# Dispersive hydrogen diffusion in a-Si:H: the Montroll–Weiss equation by two routes

## Model, conventions and target

I model a hydrogen atom in a-Si:H as a walker that sits in a trap, leaves it after a random waiting time, and lands in another trap. My premises for both routes are these.

- The atom lands at the origin at $t=0$, so its first waiting time has the same probability density $\psi(t)$ as all later ones.
- Waiting times are independent of each other and of the hop vectors.
- Hop vectors $\mathbf r$ are independent, with probabilities $p(\mathbf r)$, zero mean and finite mean square $l^2$.

I write $\hat f(s)=\int_0^\infty e^{-st}f(t)\,dt$ for Laplace transforms with $s>0$, and $\lambda(\mathbf k)=\sum_{\mathbf r}p(\mathbf r)e^{i\mathbf k\cdot\mathbf r}$ for the hop structure function. The sign $\sim$ means that the ratio of the two sides tends to 1. The probability of still waiting a time $t$ after landing is $\Phi(t)=\int_t^\infty\psi(t')\,dt'$.

I want four statements:

1. $\displaystyle P(\mathbf k,s)=\frac{1-\hat\psi(s)}{s\,[1-\lambda(\mathbf k)\hat\psi(s)]}$ for the Fourier–Laplace transform of the position distribution.
2. If $\psi(t)\sim\alpha\tau^\alpha/t^{1+\alpha}$ with $0<\alpha<1$, then
$$\langle R^2\rangle\sim\frac{l^2\,(t/\tau)^\alpha}{\Gamma(1+\alpha)\,\Gamma(1-\alpha)},\qquad t\to\infty .$$
3. An exponential distribution of trap depths with characteristic temperature $T_0$ gives $\alpha=T/T_0$ for $T<T_0$.
4. Under a strong bias the transit current falls as $t^{-(1-\alpha)}$, then as $t^{-(1+\alpha)}$.

**Traps.** A trap of depth $E\ge0$ is left at the rate $w=w_0e^{-E/k_BT}$. The largest rate is $w_0=\nu_0e^{-E_b/k_BT}$, with a barrier $E_b$ common to all traps. Each landing draws a fresh depth from the density $e^{-E/k_BT_0}/(k_BT_0)$.

**Bias.** For statement 4 I take a walker of charge $q$ in a uniform field between plane electrodes. Every hop goes forward by $l$, and hop number $N$ reaches the collecting electrode, where the walk ends. The field leaves $\psi$ unchanged. By the Shockley–Ramo theorem each hop moves a charge $q/N$ through the outer circuit. If $\psi_m(t)$ is the probability density of the time of hop number $m$, the mean current is
$$I(t)=\frac qN\sum_{m=1}^{N}\psi_m(t).$$

## Route 1: count the hops, then go to small $s$

**The propagator.** Exactly $n$ hops have happened by time $t$ if $n$ waits are complete and the next is unfinished. This is a convolution of $n$ factors $\psi$ with one factor $\Phi$. Since $\hat\Phi=(1-\hat\psi)/s$, its transform is $\hat\psi^n(1-\hat\psi)/s$. After $n$ independent hops the position has the Fourier transform $\lambda^n$. I sum over $n$:
$$P(\mathbf k,s)=\frac{1-\hat\psi}{s}\sum_{n=0}^\infty(\lambda\hat\psi)^n=\frac{1-\hat\psi}{s(1-\lambda\hat\psi)} .$$
The series converges because $|\lambda|\le1$ and $\hat\psi<1$ for $s>0$. This is statement 1.

**The second moment.** The transform of $\langle R^2\rangle$ is $-\nabla_{\mathbf k}^2P$ at $\mathbf k=0$. There $\lambda=1$, $\nabla\lambda=0$ and $-\nabla^2\lambda=l^2$, so
$$\widehat{\langle R^2\rangle}=\frac{1-\hat\psi}{s}\,\frac{l^2\hat\psi}{(1-\hat\psi)^2}=l^2\,\frac{\hat\psi}{s(1-\hat\psi)} .$$
The last fraction is the transform of the mean hop number $n(t)$, because hop number $m$ has happened by time $t$ with a probability whose transform is $\hat\psi^m/s$. Hence $\langle R^2\rangle=l^2n(t)$.

**The long-time law.** Integrating the tail of $\psi$ gives $\Phi(t)\sim(\tau/t)^\alpha$. The Abelian theorem for Laplace transforms then gives $\hat\Phi\sim\Gamma(1-\alpha)\tau^\alpha s^{\alpha-1}$ as $s\to0$, and therefore
$$1-\hat\psi(s)\sim\Gamma(1-\alpha)(s\tau)^\alpha,\qquad \hat n(s)\sim\frac{1}{\Gamma(1-\alpha)\,\tau^\alpha s^{1+\alpha}} .$$
Since $n(t)$ never decreases, Karamata's Tauberian theorem lets me invert the leading term. The inverse of $s^{-1-\alpha}$ is $t^\alpha/\Gamma(1+\alpha)$, which yields statement 2.

**The exponent from the traps.** A trap with rate $w$ contributes $s/(s+w)$ to $1-\hat\psi$. With $\alpha=T/T_0$, the depth density becomes the rate density
$$g(w)=\frac{\alpha\,w^{\alpha-1}}{w_0^\alpha},\qquad 0<w<w_0 .$$
Substituting $w=sx$, I find
$$1-\hat\psi=\alpha\Big(\frac{s}{w_0}\Big)^{\alpha}\int_0^{w_0/s}\frac{x^{\alpha-1}}{1+x}\,dx\sim\frac{\pi\alpha}{\sin\pi\alpha}\Big(\frac{s}{w_0}\Big)^{\alpha}.$$
Because $\pi\alpha/\sin\pi\alpha=\Gamma(1+\alpha)\Gamma(1-\alpha)$, this matches the earlier form of $1-\hat\psi$ if
$$\alpha=\frac{T}{T_0},\qquad (w_0\tau)^\alpha=\Gamma(1+\alpha).$$

**The transit current.** Here $\hat\psi_m=\hat\psi^m$, so
$$\hat I=\frac qN\,\frac{\hat\psi\,(1-\hat\psi^N)}{1-\hat\psi}.$$
Before transit I let $N\to\infty$ at fixed $s$. Then $N\hat I/q\to\hat\psi/(1-\hat\psi)\sim1/[\Gamma(1-\alpha)(s\tau)^\alpha]$. If the current is monotone at long times in this limit, inversion gives
$$I\simeq\frac{q}{N}\,\frac{t^{\alpha-1}}{\Gamma(\alpha)\Gamma(1-\alpha)\,\tau^\alpha}.$$
After transit I hold $N$ fixed and follow the charge still to be moved, $Q(t)=\int_t^\infty I\,dt'$. Its transform is
$$\hat Q=\frac{q}{N}\sum_{m=1}^N\frac{1-\hat\psi^m}{s}\sim\frac{q(N+1)}{2}\,\Gamma(1-\alpha)\,\tau^\alpha s^{\alpha-1}.$$
$Q$ never increases, so $Q\sim\tfrac12q(N+1)(\tau/t)^\alpha$. If $I$ is eventually monotone, I may differentiate:
$$I\sim\frac{q(N+1)}{2}\,\frac{\alpha\tau^\alpha}{t^{1+\alpha}}.$$

## Route 2: balance the trap populations, then stay in real time

**The propagator.** Now I build no convolution of waiting times. Let $\rho(\mathbf r,w,t)$ be the probability density that the atom is at $\mathbf r$ in a trap of release rate $w$. Loss by release and gain by landing give a Markov master equation,
$$\partial_t\rho(\mathbf r,w,t)=-w\rho(\mathbf r,w,t)+g(w)\sum_{\mathbf r'}p(\mathbf r-\mathbf r')\int w'\rho(\mathbf r',w',t)\,dw',$$
with $\rho(\mathbf r,w,0)=g(w)\delta_{\mathbf r,0}$. Let $K(\mathbf k,s)$ be the Fourier–Laplace transform of $\int w\rho\,dw$. The transformed equation is
$$\hat\rho(\mathbf k,w,s)=\frac{g(w)\,(1+\lambda K)}{s+w}.$$
Multiplying by $w$ and integrating gives $K=\hat\psi(1+\lambda K)$, where $\hat\psi=\int g\,w/(s+w)\,dw$ is the transform of $\psi(t)=\int g\,w\,e^{-wt}dw$. Hence $1+\lambda K=1/(1-\lambda\hat\psi)$. Integrating $\hat\rho$ itself over $w$, with $\int g/(s+w)\,dw=(1-\hat\psi)/s$, reproduces statement 1.

**An equation for the hop rate.** Let $J(t)=\sum_{\mathbf r}\int w\rho\,dw$ be the total hop rate. Multiplying the master equation by $r^2$ and summing, I get $d\langle R^2\rangle/dt=l^2J$, since the cross term vanishes with the mean hop. Summing instead without the weight and solving for each $w$ gives
$$\sum_{\mathbf r}\rho=g(w)\Big[e^{-wt}+\int_0^tJ(t')e^{-w(t-t')}dt'\Big].$$
The integral of this over $w$ must be 1:
$$\Phi(t)+\int_0^tJ(t')\,\Phi(t-t')\,dt'=1 .$$
With $M(t)=1+\int_0^tJ\,dt'$, one more time integration turns it into
$$\int_0^t\Phi(t-t')\,M(t')\,dt'=t .$$

**The trap exponent.** The survival probability is
$$\Phi(t)=\frac{\alpha}{w_0^\alpha}\int_0^{w_0}w^{\alpha-1}e^{-wt}dw\sim\frac{\Gamma(1+\alpha)}{(w_0t)^\alpha}=\Big(\frac{\tau}{t}\Big)^{\alpha},$$
with $\alpha=T/T_0$ and the same $\tau$ as before. Extending the integral to infinity also shows $\Phi(t)\le(\tau/t)^\alpha$. The same integral with an extra factor $w$ gives $\psi\sim\alpha\tau^\alpha/t^{1+\alpha}$.

**Abel's equation.** Since $\Phi$ decreases, the normalisation condition implies $M(t)\Phi(t)\le1$. So $M$ grows no faster than $1/\Phi$. I rescale with a large time $\Lambda$ and set $m_\Lambda(x)=(\tau/\Lambda)^\alpha M(\Lambda x)$. These functions are monotone and bounded on each finite interval. By Helly's selection theorem every sequence $\Lambda\to\infty$ has a subsequence along which they converge to some $m(x)$. Dominated convergence carries the integral equation to
$$\int_0^x(x-y)^{-\alpha}\,m(y)\,dy=x .$$
I multiply by $(z-x)^{\alpha-1}$ and integrate over $x$ from 0 to $z$. The left side becomes $\Gamma(\alpha)\Gamma(1-\alpha)\int_0^zm\,dy$ and the right side $z^{1+\alpha}/[\alpha(1+\alpha)]$. Differentiation gives
$$m(z)=\frac{z^\alpha}{\Gamma(1+\alpha)\,\Gamma(1-\alpha)} .$$
All subsequences share this limit, so $M(t)\sim(t/\tau)^\alpha/[\Gamma(1+\alpha)\Gamma(1-\alpha)]$. Since $\langle R^2\rangle=l^2(M-1)$ and $M\to\infty$, statement 2 follows again.

**The current before transit.** I need $J$ itself, so I check that it is monotone. Write $\sum_{\mathbf r}\rho=(g/w)f$. Then $\partial_tf=-Hf$ with $Hf=wf-w\int gf\,dw'$ and $f(0)=w$. In the inner product $(a,b)=\int(g/w)ab\,dw$ the bounded operator $H$ is symmetric, and $(f,Hf)=\int gf^2dw-(\int gf\,dw)^2\ge0$. Thus $J=(w,e^{-Ht}w)$ does not increase. The monotone density theorem lets me differentiate the law for $M$:
$$J(t)\sim\frac{t^{\alpha-1}}{\Gamma(\alpha)\Gamma(1-\alpha)\,\tau^\alpha}.$$
For $N\to\infty$ at fixed $t$, $NI/q\to J$, which is the early current of Route 1.

**The current after transit.** I split the convolution for hop $m+1$ at half time:
$$\psi_{m+1}(t)=\int_0^{t/2}\big[\psi_m(t-t')\psi(t')+\psi(t-t')\psi_m(t')\big]dt' .$$
Suppose $\psi_m\sim m\psi$. After division by $\psi(t)$ the shifted factors stay bounded on $t'\le t/2$ at large $t$ and tend to $m$ and 1. The other factors integrate to 1, so $\psi_{m+1}\sim(m+1)\psi$. By induction from $\psi_1=\psi$, summing over $m$ gives $I\sim\tfrac12q(N+1)\psi(t)$, the late current of Route 1.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Waiting times | any density for statement 1; the power-law tail for statement 2 | a mixture of exponentials, here from exponential trap depths |
| Dynamics | a renewal process | Markov release, with a fresh trap at each landing |
| Long-time step | Abelian and Tauberian theorems, $n(t)$ monotone | bounds on $M$, Helly's theorem, Abel inversion |
| Current laws | monotone current assumed | monotone $J$ and the late tail derived |

Both routes need the shared premises at the top: a fresh landing at $t=0$, independent waits and hops, and zero-mean hops of finite $l^2$ for the unbiased walk. Statement 4 replaces the zero mean by forward hops.

## Numbers for a model film

I take $T=$ 480 K and assume $T_0=$ 800 K, $\nu_0=$ 10¹³ s⁻¹, $E_b=$ 1.0 eV and $l=$ 0.3 nm. The values below belong to this model.

The exponent is $\alpha=$ 0.600, the largest release rate is 317 s⁻¹ and $\tau=$ 0.00262 s. After 10⁴ s the asymptotic law gives 4490 hops and a root-mean-square displacement of 20.1 nm. I define the time-dependent diffusivity in three dimensions as $D(t)=\tfrac16\,d\langle R^2\rangle/dt$. At that time it is 4.04 × 10⁻¹⁷ cm² s⁻¹, and a tenfold longer time multiplies it by 0.398.

For the biased walk I assume $N=$ 100 hops across the film. Equating the early and late currents defines the transit time
$$t_T=\tau\left[\tfrac12N(N+1)\,\Gamma(1+\alpha)\Gamma(1-\alpha)\right]^{1/(2\alpha)},$$
here 5.65 s. Doubling $N$ multiplies $t_T$ by 3.16.

As a check on both prefactors I use a density with $\alpha=1/2$ whose convolutions are closed, $\hat\psi=e^{-\sqrt{\pi s\tau}}$. Its hop densities are
$$\psi_m(t)=\frac{m\sqrt\tau}{2t^{3/2}}\,e^{-\pi m^2\tau/(4t)}.$$
With $N=$ 200, the summed current divided by the early law is 0.9999 at $t/\tau=$ 2000. Divided by the late law it is 1.0000 at $t/\tau=$ 10⁹.

The summed current bends from the early law to the steeper late law around the transit time, and where the two laws cross it lies below both. The plot shows $N\tau I/q$ against $t/\tau$ for this density, with $\alpha=1/2$ and $N=$ 200 held fixed; the vertical line marks $t_T/\tau=$ 3.16 × 10⁴.

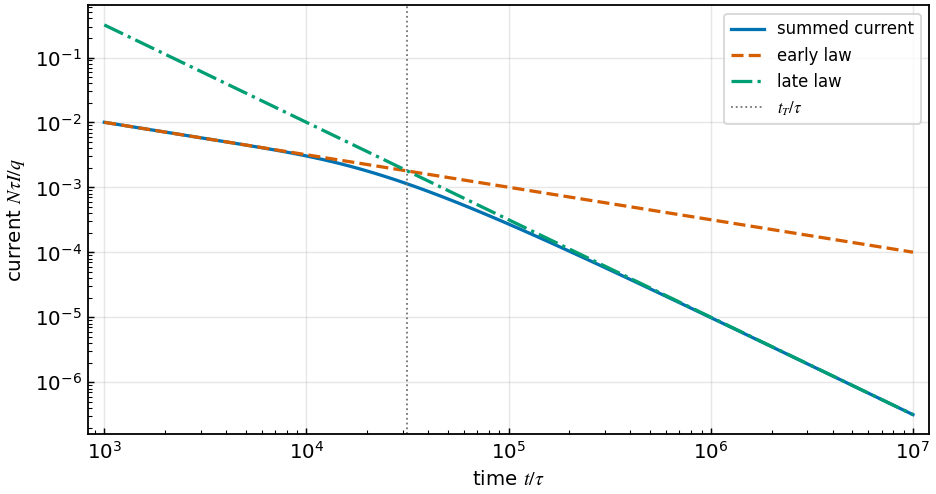

